# Steady HF level in a recirculating cleanroom with chemical filters

## Premises and conventions

I want the steady concentration of HF in the air of a cleanroom into which a neighbouring wet-etch bay leaks. I write $C$ for the mass of HF per volume of room air. All volume flows are referred to the temperature and pressure of the room. My premises are these.

1. **Mixing.** The room air, of volume $V$, is well mixed. One value $C(t)$ therefore describes the air at every surface's outer edge, at the return grilles and at the exhaust.
2. **Air flows.** Make-up air enters at the constant rate $Q_m>0$. Recirculated air leaves through the return and comes back at the constant rate $Q_r$. The amount of air in the room is constant.
3. **Filters.** A filter of efficiency $E$ passes the fraction $1-E$ of the HF that reaches it, with $0\le E\le 1$ independent of concentration and time. Make-up air passes a filter of efficiency $E_m$, and recirculated air passes a separate one of efficiency $E_r$. The two streams meet in the room.
4. **Leak.** The bay delivers HF at the constant net mass rate $G$. Equal volumes of air cross between bay and room in both directions, so the leak adds no net air volume.
5. **Surfaces.** Surface $i$, of area $A_i$, captures HF irreversibly at a rate proportional to the concentration of HF in the air touching it. It does not saturate.
6. **No other terms.** HF is neither made nor consumed in the gas, and the ducts and filter housings hold no HF inventory in their air.

The outdoor concentration $C_{\text{out}}$ is constant.

## Step 1: the exhaust flow

Recirculation takes out and returns the same volume of air, and the leak adds none. Since the amount of air in the room is constant, the remaining outflow must equal the make-up flow:

$$Q_{\text{exhaust}}=Q_m .$$

Here the exhaust includes air that escapes through openings. By premise 1 it carries HF away at the rate $Q_mC$.

## Step 2: the uptake velocity of a surface

I place a thin layer of air between the mixed room and surface $i$. Transport across it has a velocity $v_i$, so the flux towards the surface is $v_i(C-C_{s,i})$, where $C_{s,i}$ is the concentration in the air touching the surface. Premise 5 gives the capture flux as $s_iC_{s,i}$, with a capture velocity $s_i$. I let the layer store no HF, so the two fluxes are equal:

$$v_i(C-C_{s,i})=s_iC_{s,i}
\quad\Longrightarrow\quad
C_{s,i}=\frac{v_i}{v_i+s_i}\,C .$$

The flux into the surface is then

$$J_i=s_iC_{s,i}=k_iC,\qquad \frac1{k_i}=\frac1{v_i}+\frac1{s_i}.$$

The uptake velocity $k_i$ therefore multiplies the concentration in the mixed room air, and for finite positive $v_i$ and $s_i$ it is smaller than either of them. All surfaces together remove HF at the rate $C\sum_i k_iA_i$.

## Step 3: the mass balance

I count each stream where it crosses the boundary of the room air.

HF enters by three routes:

- with make-up air, at the rate $Q_m(1-E_m)C_{\text{out}}$;
- with returned recirculation air, at the rate $Q_r(1-E_r)C$;
- from the etch bay, at the rate $G$.

HF leaves by three routes:

- with the exhaust, at the rate $Q_mC$;
- into the recirculation return, at the rate $Q_rC$;
- onto surfaces, at the rate $C\sum_i k_iA_i$.

The HF mass in the room air is $VC$. Conservation of mass gives

$$V\frac{dC}{dt}=Q_m(1-E_m)C_{\text{out}}+Q_r(1-E_r)C+G-(Q_m+Q_r)C-C\sum_i k_iA_i .$$

The two recirculation terms combine to

$$Q_r(1-E_r)C-Q_rC=-E_rQ_rC .$$

Recirculation thus acts as a removal flow $E_rQ_r$: the part $(1-E_r)Q_rC$ that the filter passes cancels out of the balance.

I now define the total input rate and the total removal flow,

$$P=Q_m(1-E_m)C_{\text{out}}+G,\qquad
S=Q_m+E_rQ_r+\sum_i k_iA_i ,$$

and the balance becomes

$$V\frac{dC}{dt}=P-SC .$$

## Step 4: the steady level and the approach to it

Setting $dC/dt=0$ gives $SC=P$. Since $Q_m>0$ and the other terms of $S$ are not negative, $S>0$ and I may divide:

$$\boxed{\,C_\infty=\frac{Q_m C_{\text{out}}(1-E_m)+G}{Q_m+E_rQ_r+\sum_i k_iA_i}\,}$$

To show that the room reaches this level, I subtract it. With $y=C-C_\infty$ and $P=SC_\infty$, the balance reads $V\,dy/dt=-Sy$. Its solution from a starting value $C(0)=C_0$ is

$$C(t)=C_\infty+(C_0-C_\infty)e^{-t/\tau},\qquad \tau=\frac VS .$$

Because $\tau>0$, the exponential vanishes as $t\to\infty$. Every starting concentration leads to the same $C_\infty$. The volume $V$ sets the time of approach and does not enter the steady level.

## Step 5: what the result says about the controls

**Recirculation filter.** $P$ does not contain $E_r$, and $\partial S/\partial E_r=Q_r$. Hence

$$\frac{\partial C_\infty}{\partial E_r}=-\frac{Q_rC_\infty}{S}.$$

A better recirculation filter lowers the level whenever $Q_r$ and $C_\infty$ are positive.

If the room must stay at or below a limit $C_{\text{lim}}$, I solve $P=SC_{\text{lim}}$ for the efficiency:

$$E_{r,\min}=\frac{1}{Q_r}\left(\frac{P}{C_{\text{lim}}}-Q_m-\sum_i k_iA_i\right).$$

A value between 0 and 1 is the lowest efficiency that meets the limit. A value above 1 means that no recirculation filter meets it at this $Q_r$. A negative value means that the limit is met even at $E_r=0$.

**Make-up flow.** $Q_m$ appears in both $P$ and $S$. With the other parameters fixed, the quotient rule gives

$$\frac{\partial C_\infty}{\partial Q_m}
=\frac{(1-E_m)C_{\text{out}}\,S-P}{S^2}
=\frac{(1-E_m)C_{\text{out}}-C_\infty}{S}.$$

More make-up air lowers the HF level exactly when the filtered make-up air is cleaner than the room.

**Duct layout.** Suppose instead that the make-up air, after its own filter, joins the return air upstream of the recirculation filter. The combined stream then brings in $(1-E_r)\left[Q_m(1-E_m)C_{\text{out}}+Q_rC\right]$. The other terms of the balance stay as they were, and the steady level becomes

$$C_{\infty}'=\frac{(1-E_r)(1-E_m)Q_mC_{\text{out}}+G}{Q_m+E_rQ_r+\sum_i k_iA_i}.$$

The denominator is unchanged. The outdoor contribution gains the factor $1-E_r$, while the leak contribution stays the same, since the leak enters the room directly.

## Step 6: HF captured by a wafer

Let a wafer with uptake velocity $k_w$ be exposed from $t=0$ to $t_e$. With $m$ the mass of one HF molecule, the number captured per area is the time integral of $k_wC/m$:

$$n=\frac{k_w}{m}\int_0^{t_e}C(t)\,dt
=\frac{k_w}{m}\left[C_\infty t_e+(C_0-C_\infty)\tau\left(1-e^{-t_e/\tau}\right)\right].$$

The second term accounts for the time the room takes to approach its steady level.

## Numerical illustration: a leak from the wet-etch bay

I take a model room with the separate filters of premise 3. The efficiencies and uptake velocities are assumed parameters; the other entries are given conditions of the exercise.

| Quantity | Value |
|---|---|
| Room volume $V$ | 3000 m³ |
| Make-up flow $Q_m$ | 5 m³/s |
| Recirculation flow $Q_r$ | 100 m³/s |
| Make-up filter efficiency $E_m$ (assumed) | 0.8 |
| Recirculation filter efficiency $E_r$ (assumed) | 0.9 |
| Outdoor HF concentration $C_{\text{out}}$ | 5 × 10⁻⁷ g/m³ |
| HF leak rate $G$ | 10⁻⁴ g/s |
| Wall and equipment area | 3000 m² |
| Their uptake velocity (assumed) | 0.003 m/s |
| Exposed wafer area | 5 m² |
| Wafer uptake velocity $k_w$ (assumed) | 0.005 m/s |

The surfaces contribute $\sum_i k_iA_i=$ 9.03 m³/s, and the total removal flow is $S=$ 104 m³/s. The input rate is $P=$ 1.01 × 10⁻⁴ g/s. Their quotient is the steady level:

$C_\infty=$ **9.66 × 10⁻⁷ g/m³**.

For the mole fraction I treat the air as an ideal gas and count all HF as single molecules of mass 20.006 amu. At 295 K and 10⁵ Pa, $x=(C_\infty/m)\,k_BT/p$ gives 1.18 × 10⁻⁹.

The removal rates at this level close the budget:

| Route | HF removed, g/s |
|---|---|
| Exhaust, $Q_mC_\infty$ | 4.83 × 10⁻⁶ |
| Recirculation filter, $E_rQ_rC_\infty$ | 8.70 × 10⁻⁵ |
| Surfaces, $C_\infty\sum_i k_iA_i$ | 8.72 × 10⁻⁶ |
| Sum, equal to $P$ | 1.01 × 10⁻⁴ |

The recirculation filter removes more HF than the exhaust and the surfaces together. If its efficiency fell to zero with the flows unchanged, the steady level would rise by the factor $S/(S-E_rQ_r)=$ 7.42, to 7.17 × 10⁻⁶ g/m³. For a chosen limit of 2 × 10⁻⁶ g/m³, the lowest permissible efficiency is $E_{r,\min}=$ 0.362.

How efficient must the recirculation filter be to meet this limit when the recirculation flow is smaller? The plot shows $C_\infty$ against $E_r$ for three values of $Q_r$, with the other entries of the first table held fixed. At 50 m³/s the curve crosses the limit at a higher efficiency than at 100 m³/s, and at 25 m³/s it stays above the limit even for $E_r=1$.

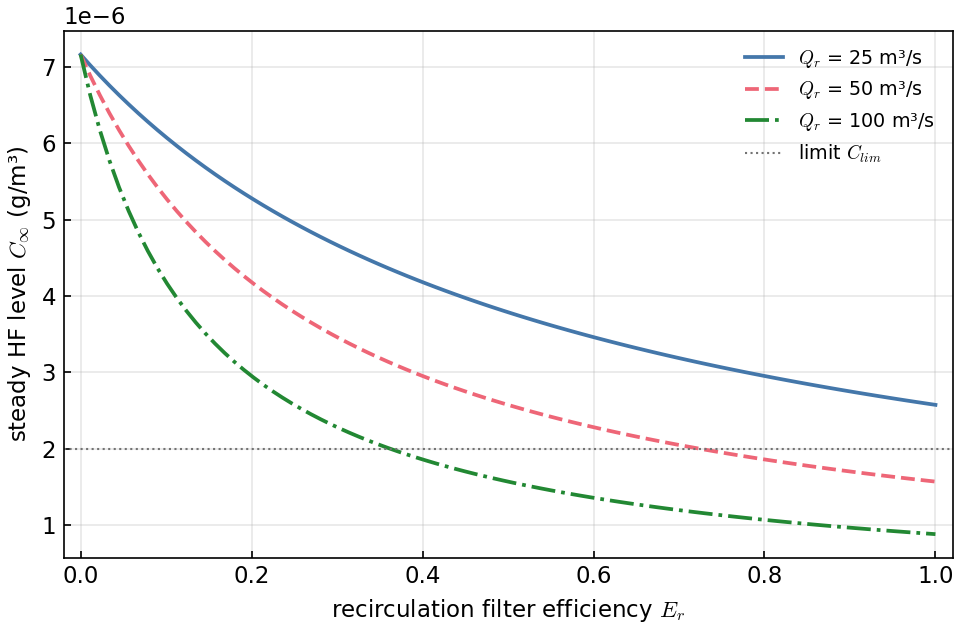

The filtered make-up air contains 1.00 × 10⁻⁷ g/m³ of HF. This is below $C_\infty$, so a small increase of $Q_m$ would lower the room level. With the make-up air joined upstream of the recirculation filter, the steady level would be 9.62 × 10⁻⁷ g/m³.

Finally, I let the leak start at $t=0$ in a room that was steady without it. Setting $G=0$ in the boxed result gives $C_0=$ 4.81 × 10⁻⁹ g/m³, and the time constant is $\tau=$ 28.8 s. A wafer exposed for the first 3600 s of the leak captures $n=$ 5.19 × 10¹³ HF molecules per cm² in this model.